Dear Marta,

The devitrified fraction X of your crucible wall depends on the site density N, the ring speed u and the time t through one number, s = πNu²t², and it equals 1 − exp(−s). Below I derive this law, take each parameter to its small and large limit, and locate the crossovers for an uncoated fused silica wall in a 40 hour pull.

PREMISES AND CONVENTIONS

Cristobalite starts at point sites scattered independently and uniformly over the wall, with N sites per area on average (a Poisson pattern). All sites start at t = 0. Each ring is a circle whose radius r = ut grows at constant speed u, and the whole area inside a ring counts as devitrified, whatever its centre looks like. Where two rings meet, both stop. The cylindrical wall is unrolled into a plane, and its edges are first taken to be far away. Logarithms are natural.

The numbers belong to a model wall, since I have no measured values for yours. I assume N = 1 per cm² and an advance of 0.15 mm per hour. The ring radius at the end of the pull, t = T = 40 h, is then 6 mm.

1. DIMENSIONAL ANALYSIS

N has the dimension 1/length², u is length/time, and t is time. Three quantities in two independent dimensions leave one dimensionless group, ut√N. Hence X = f(ut√N), before any geometry is used. Two consequences follow:

- Doubling u has the same effect on X as doubling t, or as multiplying N by four.
- Any time defined by a fixed coverage scales as 1/(u√N).

Coverage at one time therefore gives the product u√N, but not u and N separately.

2. THE COVERAGE LAW

Take a point P on the wall. It is first reached from its nearest site. The straight path from that site to P is not blocked: if another ring reached some point Q of the path earlier, its site would be closer to Q, and by the triangle inequality closer to P as well. That contradicts the choice of the nearest site. Collisions therefore leave the covered area equal to the union of freely growing discs.

P is still glass at time t if no site lies within the distance ut. Put M sites at random on a large area A, with M = NA. One site misses the disc around P with probability 1 − πu²t²/A = 1 − s/M, and all M miss it with probability (1 − s/M)^M. At fixed N, as A grows, this tends to exp(−s). So

    X = 1 − exp(−s),   s = πNu²t².

Setting X = 1/2 gives s = ln 2 and the half-coverage time

    t½ = [ln 2/(πNu²)]^(1/2).

For the model wall t½ = 31.3 h, which falls within the pull. At its end s = 1.13 and X = 0.677.

3. SMALL AND LARGE N, u AND t

Small s. The expansion of the exponential gives

    X = s − s²/2 + …

The first term is the summed area of all discs per wall area. The second removes double counting: in a Poisson pattern the mean number of pairs of discs covering the same point is s²/2. The two terms also bound the result. Since exp(−s) lies between 1 − s and 1, integration from 0 to s gives s − s²/2 ≤ X ≤ s.

Written out for each parameter with the other two fixed, the small regime is

    X ≈ πNu²t² (1 − πNu²t²/2),

linear in N and quadratic in u and in t. The relative correction −s/2 is linear in N and quadratic in u and t.

Large s. Coverage approaches 1, and the leading correction is the remaining glass,

    1 − X = exp(−πNu²t²).

This is a simple exponential in N and a Gaussian in u and in t. The time at which a fraction ε of glass remains is t(ε) = [ln(1/ε)/(πNu²)]^(1/2). For ε = 0.01 the model gives 80.7 h.

Crossover. The early law X = s meets the saturation value X = 1 at s = 1. With the other two parameters fixed, this point lies at

    t* = 1/(u√(πN)),   N* = 1/(πu²t²),   u* = 1/(t√(πN)).

For the model wall:

- t* = 37.6 h at the assumed N and u;
- N* = 0.884 per cm² at the end of the pull;
- u* = 0.141 mm per hour at the end of the pull.

At the crossover itself X = 1 − 1/e. The pull ends beyond it.

How sharply does the wall pass from separate rings to saturation? The plot shows X against time for N = 1 per cm² and u = 0.15 mm per hour, together with the two limiting laws, X = s up to t* and X = 1 after it. The full curve rounds off the corner between them: it leaves the early law well before t*, lies furthest below the limits at t* itself, and approaches full coverage only gradually.

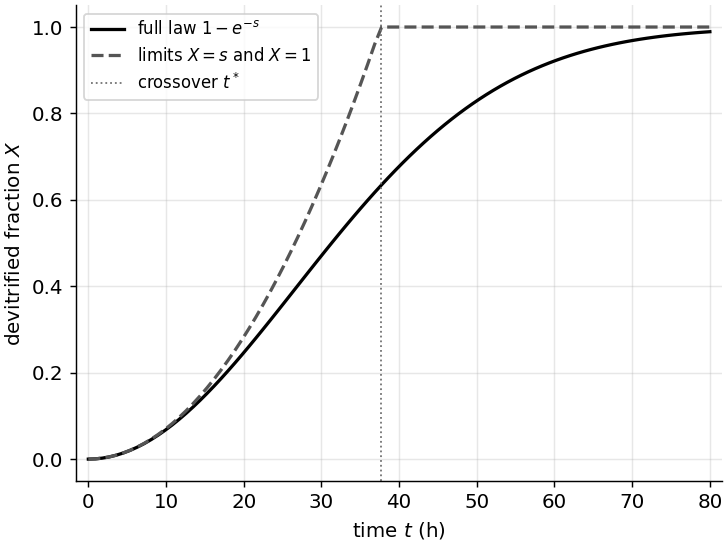

The crossover is also where X responds most strongly to a relative change of a parameter. Differentiation gives

    ∂X/∂ln N = s exp(−s),   ∂X/∂ln u = ∂X/∂ln t = 2s exp(−s),

and s exp(−s) has its maximum at s = 1. At the end of the model pull, halving u lowers X to 0.246, and doubling it raises X to 0.989. Halving or doubling N gives 0.432 or 0.896.

The course of the pull, with the two-term early law beside the full one, is:

    t = T/4:    X = 0.0682;   s − s²/2 = 0.0682
    t = T/2:    X = 0.246;   s − s²/2 = 0.243
    t = 3T/4:   X = 0.471;   s − s²/2 = 0.434
    t = T:      X = 0.677;   s − s²/2 = 0.491

4. SEPARATING u FROM N

Let L be the length of boundary between cristobalite and glass per wall area. Lines where two rings have met do not count. Each element of this boundary advances at speed u, so dX/dt = uL, and therefore

    L = 2πNut exp(−s).

L first grows with the rings and then shrinks as they merge. Its maximum lies at s = 1/2, at the time t*/√2, which is 26.6 h here. This is also when X grows fastest.

Since s = −ln(1 − X), one image of the wall yields both unknowns:

    ut = 2s exp(−s)/L,   N = s/[π(ut)²].

The model wall at the end of the pull has L = 1.22 per cm. Inserted with its X, this returns the ring radius of 6 mm.

5. SITES THAT START LATE

Now let each site wait for a random time before its ring starts. The waiting times are independent and exponentially distributed with rate k, so that the mean delay is 1/k. There are now two groups without the edges, ut√N and κ = kt.

A site swallowed before it starts can be kept in the count. The ring that swallowed it would reach any further point no later than the swallowed site's own ring would. The path argument of section 2 also carries over, with arrival times in place of distances.

The mean number E of rings that have reached P is found by summing over starting times τ:

    E = πNu² ∫₀ᵗ k exp(−kτ) (t − τ)² dτ
      = πNu² [t² − 2t/k + 2(1 − exp(−kt))/k²],

and X = 1 − exp(−E). With E = sφ(κ), this reads φ = 1 − 2/κ + 2(1 − exp(−κ))/κ².

Large k. φ = 1 − 2/κ + …, so the simultaneous start is recovered with a correction linear in the mean delay. If the term in exp(−κ) is dropped, E = ln 2 becomes (t − 1/k)² = t½² − 1/k², and the delayed half-coverage time is

    t½ + 1/k − 1/(2k²t½) + …

To leading order the whole curve shifts by the mean delay.

Small k. φ = κ/3 − κ²/12 + …, so

    E ≈ (π/3)Nu²kt³ (1 − kt/4).

Half coverage then comes at t₁(1 + kt₁/12), with t₁ = [3 ln 2/(πNu²k)]^(1/3).

Crossover. The leading forms φ = κ/3 and φ = 1 meet at κ = 3. At a given time this means a mean delay of t/3. At the end of the pull it is 13.3 h.

The limits t → 0 and k → ∞ do not commute. For any finite k the earliest growth is cubic in time, and the quadratic early law has a window of its own between 3/k and t*. The window is open if kt* > 3. With an assumed mean delay of 4 h it runs from 12 h to 37.6 h.

With that delay the coverage at the end of the pull falls from 0.677 to 0.604. Half coverage moves from 31.3 h to 35.1 h. The three-term formula above gives 35.1 h.

The delay shows in the local exponent n = d ln E/d ln t, where E = −ln(1 − X) comes directly from the measured coverage:

    n = 2κ[κ − 1 + exp(−κ)]/[κ² − 2κ + 2(1 − exp(−κ))].

It tends to 2 + 2/κ for large κ and to 3 − κ/4 for small κ. At the end of the model pull n = 2.20.

6. A BAND OF FINITE HEIGHT

Return to the simultaneous start, and let the sites occupy a horizontal band of height H that stays wetted throughout the pull. No rings enter from outside, and the circumference exceeds 2r, so that no ring meets itself around the crucible. The groups are now ut√N and H√N. I assume H = 20 cm.

Tall band, 2r ≤ H. A point at distance y < r from an edge lacks the part of its disc beyond the edge. With v = y/r the missing area is r²g(v), where

    g(v) = arccos v − v√(1 − v²).

Since Nr² = s/π, averaging the glass fraction over the height gives

    1 − X = exp(−s) [1 + (2r/H) J(s)],
    J(s) = ∫₀¹ [exp(s g(v)/π) − 1] dv.

For small s, ∫₀¹ g dv = 2/3 gives J ≈ 2s/(3π), and to first order in s

    X ≈ s [1 − 4r/(3πH)].

The edges thus lower the early coverage by a relative amount that grows with r/H. At the end of the model pull the full expression gives X = 0.672, against 0.677 without edges.

For large s the integral is dominated by points next to the edge, where g = π/2 − 2v + v³/3 + …. Integrating term by term gives

    J ≈ [π/(2s)] exp(s/2) [1 + π²/(4s²)].

The leading contributions to the remaining glass are then

    1 − X ≈ exp(−s) + [πr/(sH)] exp(−s/2).

The exponent s/2 has a plain meaning: a point on the edge has half a disc from which a ring can come. However tall the band, as long as 2r ≤ H still holds, the edge term can overtake the interior. The two terms are equal when

    exp(s/2) = H√(Ns/π).

The larger root is the late crossover. For the model band it is s = 6.76, reached at 97.8 h, after the end of the pull. At this s the full integral gives (2r/H)J = 0.883, where the leading estimate gives 1.

Narrow band, r much larger than H. The disc around P now cuts the band in a nearly rectangular piece of length 2r. Expanding its curved ends in H/r and averaging over the height, with NH³/r small, gives

    1 − X ≈ exp(−2NHut) [1 + NH³/(6ut)].

Coverage now spreads along a line, and its exponent is linear in u and t. The leading half-coverage time becomes ln 2/(2NHu).

Crossover in H. The exponents πNr² and 2NHr are equal at r = 2H/π. For this to happen at half coverage, the height must be

    H* = [π ln 2/(4N)]^(1/2),

which is 0.738 cm for the assumed N. The assumed band is taller, so its half-coverage time belongs to the area law. Read for the density at fixed height, the same condition is N = π ln 2/(4H²), or 0.00136 per cm² here.

7. THE PULL ON ONE TIME AXIS

For the assumed N, u, delay and height, the crossovers fall in this order:

    12 h: delayed starts give way to the quadratic law
    37.6 h: separate rings give way to saturation
    40 h: the pull ends
    97.8 h: glass at the edges overtakes glass in the interior

The first entry uses the delayed start, and the others the simultaneous one.

If coverage is to stay at or below one half at the end of the pull, the simultaneous-start law requires u√N ≤ [ln 2/π]^(1/2)/T. At the assumed density this caps the advance at 0.117 mm per hour. At the assumed speed it caps the density at 0.613 sites per cm². Because the cap on u scales as 1/T and the cap on N as 1/T², a pull twice as long halves the permitted speed and quarters the permitted density.

For your data, plot −ln(1 − X) against t². Simultaneous starts give a straight line through the origin with slope πNu². In the large-κ limit, delayed starts bend it towards −ln(1 − X) ≈ πNu²(t² − 2t/k), and the boundary length L of section 4 then separates u from N through u = (dX/dt)/L, which holds for delayed starts as well.

Yours,
Paul